\section{L\'evy's three arcsine laws}

A Brownian coordinate $x(u)$ starts at $x(0)=0$ and is followed for $0\le u\le t$. It has no drift, its increments over disjoint intervals are independent, and an increment over a time $u$ has the Gaussian density
\begin{equation}
G(x,u)=\frac{1}{\sqrt{4\pi D u}}\,e^{-x^2/(4Du)},\qquad \langle x^2(u)\rangle=2Du ,
\end{equation}
with a constant diffusion coefficient $D>0$. The step function $\theta(x)$ is 1 for $x>0$ and 0 for $x\le 0$. Three random times are studied:
\begin{itemize}
\item $T_+=\int_0^t\theta(x(u))\,du$, the time spent at positive $x$;
\item $g$, the time of the last zero of $x(u)$ in $[0,t]$;
\item $m$, the time at which $x(u)$ reaches its maximum over $[0,t]$.
\end{itemize}
The problems show that each of them has the distribution function
\begin{equation}
F(\tau)=\frac{2}{\pi}\arcsin\sqrt{\frac{\tau}{t}},\qquad 0\le\tau\le t .
\end{equation}

\subsection*{Problem 1: survival and the maximum}
(a) A path starts at $y>0$. Find the probability $S(y,u)$ that it has not reached $x=0$ by time $u$. (b) Deduce the density of the maximum $M_u$ of a path that starts at 0 and runs for a time $u$.

\textbf{Solution.} (a) Paths that reach 0 are removed there. The density $q(x,u)$ of the surviving paths obeys $\partial_u q=D\,\partial_x^2q$ for $x>0$, with $q(0,u)=0$ and $q(x,0)=\delta(x-y)$. An image source of opposite sign at $-y$ meets these conditions:
\begin{equation}
q(x,u)=G(x-y,u)-G(x+y,u).
\end{equation}
Integration over $x>0$ turns the first term into the integral of $G$ from $-y$ to $\infty$ and the second into the integral from $y$ to $\infty$. Their difference is
\begin{equation}
S(y,u)=\int_{-y}^{y}G(z,u)\,dz=\operatorname{erf}\!\left(\frac{y}{\sqrt{4Du}}\right).
\end{equation}
By reflection symmetry, a start at $-y$ gives the same probability.

(b) A path from 0 stays below $a>0$ when the path $a-x(u)$, which starts at $a$, does not reach 0. Since $a-x(u)$ is also Brownian with coefficient $D$,
\begin{equation}
P(M_u<a)=\operatorname{erf}\!\left(\frac{a}{\sqrt{4Du}}\right).
\end{equation}
Differentiation with respect to $a$ gives the density $2G(a,u)$ on $a>0$.

\subsection*{Problem 2: the last zero}
Find the distribution function and the density of $g$.

\textbf{Solution.} For $0<\tau<t$ the event $g\le\tau$ means that the path has no zero in $(\tau,t]$. At time $\tau$ the path is at some $y$ with density $G(y,\tau)$. By the Markov property it then avoids 0 for the remaining time $t-\tau$ with probability $S(|y|,t-\tau)$. The integrand is even in $y$, so
\begin{equation}
P(g\le\tau)=\int_0^\infty 2G(y,\tau)\,\operatorname{erf}\!\left(\frac{y}{\sqrt{4D(t-\tau)}}\right)dy .
\end{equation}
Set $y=v\sqrt{4D\tau}$ and $k=\sqrt{\tau/(t-\tau)}$. The coefficient $D$ drops out, and the integral becomes
\begin{equation}
J(k)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2}\operatorname{erf}(kv)\,dv .
\end{equation}
Its derivative is elementary, because $\partial_k\operatorname{erf}(kv)=(2v/\sqrt\pi)\,e^{-k^2v^2}$:
\begin{equation}
J'(k)=\frac4\pi\int_0^\infty v\,e^{-(1+k^2)v^2}dv=\frac{2}{\pi(1+k^2)} .
\end{equation}
With $J(0)=0$ this gives $J(k)=(2/\pi)\arctan k$. An angle whose tangent is $k$ has squared sine $k^2/(1+k^2)=\tau/t$. Hence
\begin{equation}
P(g\le\tau)=\frac2\pi\arcsin\sqrt{\frac{\tau}{t}}=F(\tau),
\end{equation}
and differentiation gives the density
\begin{equation}
f(\tau)=\frac{1}{\pi\sqrt{\tau(t-\tau)}},\qquad 0<\tau<t .
\end{equation}

\subsection*{Problem 3: the time of the maximum}
Show that $m$ has the same distribution function.

\textbf{Solution.} Fix $\tau$ with $0<\tau<t$ and measure heights from the position at that time:
\begin{equation}
A=\max_{0\le u\le\tau}\,[x(u)-x(\tau)],\qquad B=\max_{\tau\le u\le t}\,[x(u)-x(\tau)] .
\end{equation}
The maximum over $[0,t]$ lies in $[0,\tau]$ when $A>B$ and in $[\tau,t]$ when $B>A$. The variable $A$ depends on increments before $\tau$ and $B$ on increments after $\tau$, so the two are independent.

The path after $\tau$ is a fresh Brownian path of duration $t-\tau$, so $B$ is distributed as $M_{t-\tau}$. Read backwards from $\tau$, the earlier path $x(\tau-w)-x(\tau)$ with $0\le w\le\tau$ also starts at 0 and has independent Gaussian increments of variance $2D$ per unit time. Therefore $A$ is distributed as $M_\tau$. Both variables have densities, so $A=B$ has probability zero.

Problem 1 supplies the density $2G(a,\tau)$ of $A$ and the distribution function of $B$:
\begin{equation}
P(m\le\tau)=P(B<A)=\int_0^\infty 2G(a,\tau)\,\operatorname{erf}\!\left(\frac{a}{\sqrt{4D(t-\tau)}}\right)da .
\end{equation}
This is the integral of Problem 2, and so $P(m\le\tau)=F(\tau)$.

\subsection*{Problem 4: an equation for the occupation time}
For a path that starts at $x$, define $\phi(x,t)=\langle e^{-pT_+}\rangle_x$ with $p>0$. Derive the equation that $\phi$ obeys and its Laplace transform in $t$.

\textbf{Solution.} Split a path of duration $t+h$ into a first step of duration $h$ and the rest. During the first step the coordinate moves by $\xi$, with $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=2Dh$. For $x\ne0$ and to first order in $h$, the weight collected in this step is $1-p\,\theta(x)h$. The Markov property gives
\begin{equation}
\phi(x,t+h)=[1-p\,\theta(x)h]\,\langle\phi(x+\xi,t)\rangle+o(h).
\end{equation}
Expansion of the average gives $\langle\phi(x+\xi,t)\rangle=\phi+Dh\,\partial_x^2\phi+o(h)$. Division by $h$ and the limit $h\to0$ lead to the Feynman--Kac equation
\begin{equation}
\partial_t\phi=D\,\partial_x^2\phi-p\,\theta(x)\,\phi,\qquad \phi(x,0)=1 .
\end{equation}
Let $\hat\phi(x,s)=\int_0^\infty e^{-st}\phi(x,t)\,dt$ with $s>0$. The time derivative transforms into $s\hat\phi-1$, so
\begin{equation}
D\,\hat\phi''-[s+p\,\theta(x)]\,\hat\phi=-1 .
\end{equation}
Because $0\le\phi\le1$, the transform obeys $0\le\hat\phi\le1/s$. Across $x=0$ the equation is read in integrated form. Its undifferentiated terms are bounded, so their integral over an interval around 0 vanishes as the interval shrinks. Thus $\hat\phi'$ is continuous at 0, and so is $\hat\phi$.

\subsection*{Problem 5: the double transform}
Solve this equation and evaluate $\hat\phi$ at the starting point $x=0$.

\textbf{Solution.} Write $a=\sqrt{s+p}$ and $b=\sqrt s$. The bounded solutions on the two sides are
\begin{equation}
\hat\phi=\begin{cases}\dfrac1{a^2}+C_+\,e^{-ax/\sqrt D}, & x>0,\\[2ex] \dfrac1{b^2}+C_-\,e^{bx/\sqrt D}, & x<0.\end{cases}
\end{equation}
Continuity of $\hat\phi$ and of $\hat\phi'$ at 0 requires
\begin{equation}
\frac1{a^2}+C_+=\frac1{b^2}+C_-,\qquad -a\,C_+=b\,C_- .
\end{equation}
The second condition gives $C_-=-aC_+/b$. Inserted in the first, it yields
\begin{equation}
C_+\,\frac{a+b}{b}=\frac{a^2-b^2}{a^2b^2},\qquad C_+=\frac{a-b}{a^2b},\qquad C_-=-\frac{a-b}{ab^2}.
\end{equation}
At the origin the sum is $1/a^2+(a-b)/(a^2b)=1/(ab)$, that is,
\begin{equation}
\int_0^\infty e^{-st}\,\langle e^{-pT_+}\rangle_0\,dt=\frac{1}{\sqrt{s(s+p)}} .
\end{equation}

\subsection*{Problem 6: the law of the occupation time}
Identify the distribution of $T_+$ from its double transform.

\textbf{Solution.} Take the density $f(\tau)$ of Problem 2 as a candidate and compute its double transform. With $\sigma=t-\tau$, the region $0<\tau<t<\infty$ becomes the quadrant $\tau>0$, $\sigma>0$, and the integral factorises:
\begin{equation}
\int_0^\infty\! dt\,e^{-st}\!\int_0^t\!\frac{e^{-p\tau}\,d\tau}{\pi\sqrt{\tau(t-\tau)}}
=\frac1\pi\int_0^\infty\!\frac{e^{-(s+p)\tau}}{\sqrt\tau}\,d\tau\int_0^\infty\!\frac{e^{-s\sigma}}{\sqrt\sigma}\,d\sigma .
\end{equation}
For $c>0$ the substitution $\tau=w^2$ gives $\int_0^\infty e^{-c\tau}\tau^{-1/2}d\tau=\sqrt{\pi/c}$. The product is therefore
\begin{equation}
\frac1\pi\sqrt{\frac{\pi}{s+p}}\sqrt{\frac{\pi}{s}}=\frac1{\sqrt{s(s+p)}},
\end{equation}
in agreement with Problem 5.

Equality of the transforms implies equality of the laws. A change of $t$ by $\Delta t$ changes $T_+$ by at most $|\Delta t|$, so $\langle e^{-pT_+}\rangle_0$ is continuous in $t$. The substitution $\tau=t\sin^2\varphi$ writes the candidate's average as
\begin{equation}
\frac2\pi\int_0^{\pi/2}e^{-pt\sin^2\varphi}\,d\varphi ,
\end{equation}
which is continuous too. Bounded continuous functions with equal Laplace transforms coincide, so the two averages agree for each $t$ and each $p>0$. For fixed $t$, the Laplace transform in $p$ determines a probability law on $[0,t]$. Hence $P(T_+\le\tau)=F(\tau)$, and all three arcsine laws are established.

\subsection*{Problem 7: one law, different variables}
(a) Find the mean and variance of the common law and the place where its density is smallest. (b) Show that $g$ and $m$ differ with probability one, and that $T_+$ and $g$ are uncorrelated but not independent.

\textbf{Solution.} (a) With $\tau=t\sin^2\varphi$ the angle $\varphi$ is uniform on $[0,\pi/2]$. The averages of $\sin^2\varphi$ and $\sin^4\varphi$ are $1/2$ and $3/8$, so
\begin{equation}
\langle\tau\rangle=\frac t2,\qquad \operatorname{Var}\tau=t^2\left(\frac38-\frac14\right)=\frac{t^2}{8}.
\end{equation}
The product $\tau(t-\tau)$ is largest at $\tau=t/2$. The density is thus smallest at the mean, where it equals $2/(\pi t)$, and it diverges at both ends of the interval.

(b) By Problem 1 the maximum $M_t$ has a density on $a>0$, so it is positive with probability one. Then $x(m)=M_t>0$ while $x(g)=0$, and the two times differ.

The reflection $x\to-x$ leaves the Brownian measure and $g$ unchanged. It replaces $T_+$ by $t-T_+$, since the zeros occupy no time: $x(u)=0$ has probability zero at each $u>0$. Therefore
\begin{equation}
\langle T_+g\rangle=\langle(t-T_+)g\rangle\quad\Rightarrow\quad \langle T_+g\rangle=\frac t2\langle g\rangle=\langle T_+\rangle\langle g\rangle ,
\end{equation}
and the covariance vanishes. After $g$ the path keeps one sign, so $T_+$ lies either in $[0,g]$ or in $[t-g,t]$. If $g<t/4$, then $T_+$ cannot lie between $t/4$ and $3t/4$. Each of these two events has positive probability, but they cannot occur together, so $T_+$ and $g$ are dependent.

\subsection*{Problem 8: a vacancy wandering in a metal line}
A model metal line carries no current and has no gradient of stress or temperature. It contains a single vacancy and no traps or sinks. The vacancy's coordinate $x$ along the line is taken as Brownian, with an assumed diffusion coefficient of 100 nm$^2$/s. The vacancy starts at the midplane $x=0$ and is followed for 100 s. The ends of the line, at a distance $\ell$ of 800 nm on either side, reflect it.

(a) Bound the influence of the ends. (b) Compare the probability that the right half holds the vacancy for less than a fraction 0.1 or more than a fraction 0.9 of the time with the probability of a fraction between 0.4 and 0.6. (c) Find the median time spent in the less visited half. (d) Find the probability that the last visit to the midplane falls in the first tenth of the run, and the probability that the rightmost position is reached there. (e) The mean fraction of time on the right is to be estimated with a standard deviation of 0.05. Decide whether a longer run achieves this, and find how many independent runs do.

\textbf{Solution.} (a) The root-mean-square displacement on an unbounded line is $\sqrt{2Dt}$, here 141 nm. Let the vacancy in the finite line follow the same path as one on an unbounded line until it first reaches an end. The probability of an event can then differ between the two lines by at most the probability of reaching $+\ell$ or $-\ell$. By Problem 1 this is at most
\begin{equation}
2\operatorname{erfc}\!\left(\frac{\ell}{\sqrt{4Dt}}\right),
\end{equation}
which equals 3.08 × 10⁻⁸. The results below are those of the unbounded line, and each probability carries at most this error.

(b) Let $r=T_+/t$. With $r_1$ equal to 0.1 and $r_2$ equal to 0.4, the symmetry of the law about $r=1/2$ gives
\begin{equation}
P_{\rm outer}=\frac4\pi\arcsin\sqrt{r_1},\qquad P_{\rm inner}=1-\frac4\pi\arcsin\sqrt{r_2}.
\end{equation}
The values are 0.410 and 0.128. Both sets of fractions have the same total width, yet the outer set is 3.20 times as probable. Without any bias, a strongly one-sided record is more likely than a nearly even one.

The cut-off fraction $r_1$ is varied from 0 to 1/2 in the figure, with $r_2=1/2-r_1$, so that the outer and inner sets always have the same total width $2r_1$. The outer set is the more probable one at every $r_1$ between these limits, and its probability rises steeply from zero while that of the inner set grows slowly at first. The vertical line marks the value 0.1 used above.

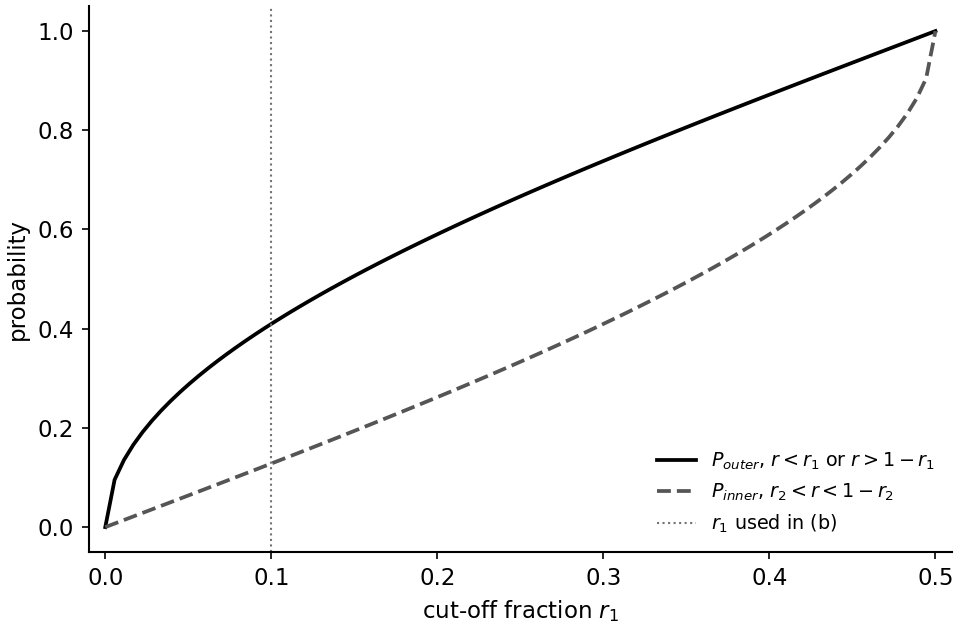

(c) The fraction in the less visited half is $\min(r,1-r)$. For $0\le q\le1/2$ it is at most $q$ with probability $(4/\pi)\arcsin\sqrt q$. Setting this equal to $1/2$ gives $q=\sin^2(\pi/8)$, or a median time of 14.6 s out of 100 s.

(d) Problems 2 and 3 assign the same probability to both events, $(2/\pi)\arcsin\sqrt{r_1}$, which is 0.205. When the last visit to the midplane falls in the first tenth, the vacancy spends the remaining nine tenths of the run in one half.

(e) By Problem 7 the standard deviation of $r$ in one run is $1/\sqrt8$, or 0.354, whatever the duration $t$. On the unbounded line a longer run therefore does not reduce it. The average over $N$ independent runs has standard deviation $1/\sqrt{8N}$, and the stated goal requires $N$ equal to 50.

The diffusion coefficient enters the displacement and the bound in (a), but none of the results (b) to (e) for the unbounded line. If $D$ is multiplied by four, the root-mean-square displacement doubles, while the laws of $T_+/t$, $g/t$ and $m/t$ stay the same.